# Margin comments on the Fermi-edge singularity in tunnelling into a localised level

**The line under comment.** Electrons tunnel from an emitter into an empty level, here a silicon donor in the well of a GaAs/AlGaAs double-barrier diode. Near threshold the current is

$$I(E)=I_s\left(\frac{D^2}{E^2+\Gamma^2}\right)^{\gamma/2}\frac{\sin\!\left[\gamma\left(\frac{\pi}{2}+\arctan\frac{E}{\Gamma}\right)\right]}{\sin\pi\gamma},\qquad \gamma=\frac{2\delta_0}{\pi}-\sum_j\left(\frac{\delta_j}{\pi}\right)^2 .$$

$E$ is the emitter Fermi energy minus the renormalised level energy, $D$ the band cutoff, $I_s$ a current scale, and $0<\gamma<1$. Premises: lowest order in the emitter coupling, $|E|,\Gamma\ll D$, zero temperature until stated otherwise, and a level that decays into the collector independently of the emitter's response.

**At "$\gamma$": where do the two terms come from?** Let the filled level expel $\delta_j/\pi$ electrons from emitter channel $j$; repulsion then means $\delta_j>0$. The tunnelling electron itself leaves channel 0. In bosonised form, a channel whose operator carries charge $\lambda$ contributes $(iDt/\hbar)^{-\lambda^2}$ to the correlation function. Channel 0 has $\lambda=1-\delta_0/\pi$, the others have $\lambda=\delta_j/\pi$ in magnitude. The total power of $iDt/\hbar$ is

$$-\left(1-\frac{\delta_0}{\pi}\right)^2-\sum_{j\neq0}\left(\frac{\delta_j}{\pi}\right)^2=\gamma-1 .$$

If the emitter screens one full electron charge, Friedel's sum rule reads $\sum_j\delta_j=\pi$. For $N$ equal channels $\delta_j=\pi/N$, so $\gamma=2/N-N/N^2=1/N$.

**At "$\Gamma$": half width or full width?** The level amplitude decays as $e^{-\Gamma t/\hbar}$, its occupation as $e^{-2\Gamma t/\hbar}$. With $s=\Gamma t/\hbar$ and $x=E/\Gamma$, the golden rule gives

$$I\propto\left(\frac{D}{\Gamma}\right)^{\gamma}\mathrm{Re}\int_0^\infty ds\,e^{-(1-ix)s}(is)^{\gamma-1}.$$

The integral is Euler's gamma function of $\gamma$ times $i^{\gamma-1}(1-ix)^{-\gamma}$. The real part of the latter is $(1+x^2)^{-\gamma/2}\sin\gamma\theta$, with $\theta=\pi/2+\arctan x$. Dividing by $\sin\pi\gamma$ fixes $I_s$ so that $I\to I_s(D/E)^\gamma$ for $\Gamma\to0$, $E>0$. For $\gamma\to0$ the current becomes $I_s[1/2+\arctan(x)/\pi]$, the integral of a Lorentzian of half width $\Gamma$.

**At "peak": where is it?** Since $E=-\Gamma\cot\theta$, the current is proportional to $\sin^\gamma\theta\,\sin\gamma\theta$ with $0<\theta<\pi$, and

$$\frac{d\ln I}{d\theta}=\gamma(\cot\theta+\cot\gamma\theta)=\frac{\gamma\sin[(1+\gamma)\theta]}{\sin\theta\,\sin\gamma\theta}.$$

The single zero is $\theta_p=\pi/(1+\gamma)$. It is a maximum, because $I$ is positive inside the interval and vanishes at both ends. There $\sin\gamma\theta_p=\sin\theta_p$, hence

$$E_p=\Gamma\cot\frac{\pi\gamma}{1+\gamma},\qquad r\equiv\frac{I(0)}{I(E_p)}=\frac{\sin(\pi\gamma/2)}{[\sin\theta_p]^{1+\gamma}} .$$

The ratio $r$ contains neither $D$, $I_s$ nor $\Gamma$.

**Problem: read the curve backwards.** The following readings at 0.07 K are made for this exercise and rounded as data are. A separate calibration supplies the alignment bias $V_0$, at which $E=0$.

| Reading | Value | Standard error |
|---|---|---|
| alignment bias $V_0$ | 162.30 mV | 0.01 mV |
| peak bias $V_p$ | 162.52 mV | 0.01 mV |
| current at $V_0$ | 36.6 pA | 0.3 pA |
| current at $V_p$ | 42.0 pA | 0.3 pA |

The energy is $E=\alpha e(V-V_0)$ with $e>0$ and an assumed, error-free lever arm $\alpha=$ 0.4. Find $\gamma$, $\Gamma$ and the number of equal screening channels, with errors.

**At "solve for $\gamma$": is the root unique?** Differentiation gives

$$L\equiv\frac{d\ln r}{d\gamma}=\frac{\pi}{2}\cot\frac{\pi\gamma}{2}-\ln\sin\theta_p+\theta_p\cot\theta_p .$$

Here $\theta_p\cot\theta_p=-\theta_p\cot\gamma\theta_p$. The function $\theta\cot\gamma\theta$ falls with $\theta$, because its derivative is $(\tfrac12\sin2y-y)/\sin^2y<0$ with $y=\gamma\theta$. As $\theta_p>\pi/2$, the first term outweighs the last, and $-\ln\sin\theta_p>0$. So $L>0$ and the root is unique.

The plot below shows $r$ against $\gamma$ at zero temperature, with the ratio of the two current readings as a horizontal line and the values $\gamma=1/N$ for two and three equal, fully screening channels as vertical lines. The curve rises throughout and meets the measured ratio only once, slightly below $\gamma=1/2$.

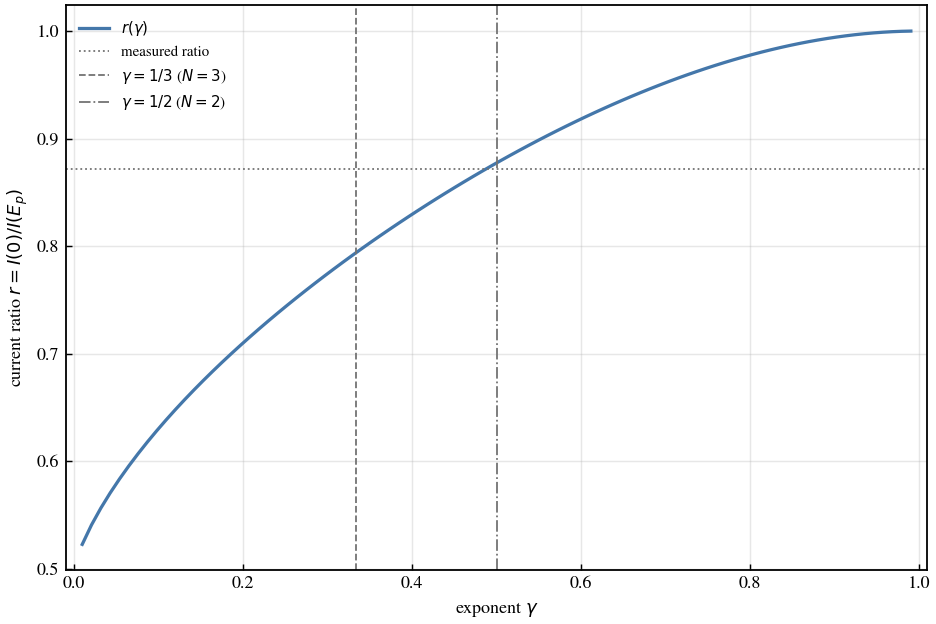

The data give $r=$ 0.871, hence $\gamma=$ 0.487. With $E_p=$ 0.0880 meV,

$$\Gamma=E_p\tan\frac{\pi\gamma}{1+\gamma}$$

is 0.146 meV. The level lifetime $\hbar/2\Gamma$ is 2.25 ps. Multiplied by the peak rate $I/e$, it gives a mean occupation of 5.9 × 10⁻⁴, consistent with the premise of an empty level.

**At "errors": one voltage enters twice.** Let $\delta$ denote true value minus reading, with $I_0$ and $I_p$ the two current readings. A shift of $V_0$ changes the current that belongs to alignment, with logarithmic slope

$$s=\frac{\alpha e\gamma}{\Gamma}\cot\frac{\pi\gamma}{2}.$$

A shift of $V_p$ leaves the peak current unchanged to first order. Therefore

$$\delta\gamma=\frac1L\left(\frac{\delta I_0}{I_0}-\frac{\delta I_p}{I_p}+s\,\delta V_0\right),$$

$$\frac{\delta\Gamma}{\Gamma}=M\,\delta\gamma+\frac{\delta V_p-\delta V_0}{V_p-V_0},\qquad M=\frac{2\pi}{(1+\gamma)^2\sin[2\pi\gamma/(1+\gamma)]}.$$

In $\delta\Gamma/\Gamma$ the coefficient of $\delta V_0$ is $Ms/L-1/(V_p-V_0)$, that is 8.61 minus 4.55 per mV. The two parts oppose each other, so they must be combined before squaring. For independent reading errors, with $u^2=(\sigma_I/I_0)^2+(\sigma_I/I_p)^2$,

$$\sigma_\gamma=\frac{\sqrt{u^2+s^2\sigma_V^2}}{L},$$

$$\frac{\sigma_\Gamma}{\Gamma}=\left[\frac{M^2u^2}{L^2}+\left(\frac{Ms}{L}-\frac{1}{V_p-V_0}\right)^2\sigma_V^2+\frac{\sigma_V^2}{(V_p-V_0)^2}\right]^{1/2}.$$

The results are $\gamma=$ 0.487 ± 0.034 and $\Gamma=$ 0.146 ± 0.013 meV.

**At "$T^{-\gamma}$": which regime is this?** At temperature $T$ the kernel $is$ becomes $i\sinh(bs)/b$, with $b=\pi k_BT/\Gamma$. Taking $bs$ as the integration variable yields a prefactor $(D/\pi k_BT)^\gamma$ and an integral that depends on $E/k_BT$ and $\Gamma/k_BT$. The peak scales as $T^{-\gamma}$ in the limit $\Gamma/k_BT\to0$. The present data have $b=$ 0.130, so the opposite expansion applies. To order $b^2$,

$$\frac{\delta I}{I}=K\,\frac{\sin^2\theta\,\sin[(2+\gamma)\theta]}{\sin\gamma\theta},\qquad K=\frac{\gamma(1-\gamma^2)b^2}{6}.$$

This is $-K$ at alignment and $-K\sin^2\theta_p$ at the peak, so $\ln r$ drops by $K\cos^2\theta_p$. The zero-temperature inversion thus makes $\gamma$ too small by $K\cos^2\theta_p/L=$ 5.3 × 10⁻⁴.

The peak moves too. The $\theta$-derivative of $\delta I/I$ at $\theta_p$ is $-2(2+\gamma)K\sin\theta_p\cos\theta_p$, and the second derivative of $\ln I$ there is $-\gamma(1+\gamma)/\sin^2\theta_p$. Their quotient gives

$$\frac{\delta E_p}{E_p}=\frac{(1-\gamma)(2+\gamma)}{3}\,b^2\sin^2\theta_p ,$$

which is 0.0053. Both effects together change $\Gamma$ by a fraction 0.0035. The thermal biases of $\gamma$ and $\Gamma$ are each below a tenth of the respective standard error.

**At "$\gamma=1/N$": what has been inferred?** The value $1/2$ lies within one standard error of the estimate; $1$ and $1/3$ lie more than three away, and larger $N$ lies farther still. Under the sum rule with equal channels, $N=2$ and $\delta_j=\pi/2$. 

The sum rule itself is tested weakly. For two equal channels with free $q=\delta/\pi$,

$$\gamma=2q-2q^2=\frac12-2\left(q-\frac12\right)^2 ,$$

which is stationary at $q=1/2$. Every displaced charge $2q$ between 0.69 and 1.3 electrons keeps $\gamma$ between $1/2$ and the lower end of its one-standard-error interval. Among equal channels, the readings select two if the screening is complete; they do not establish that it is complete.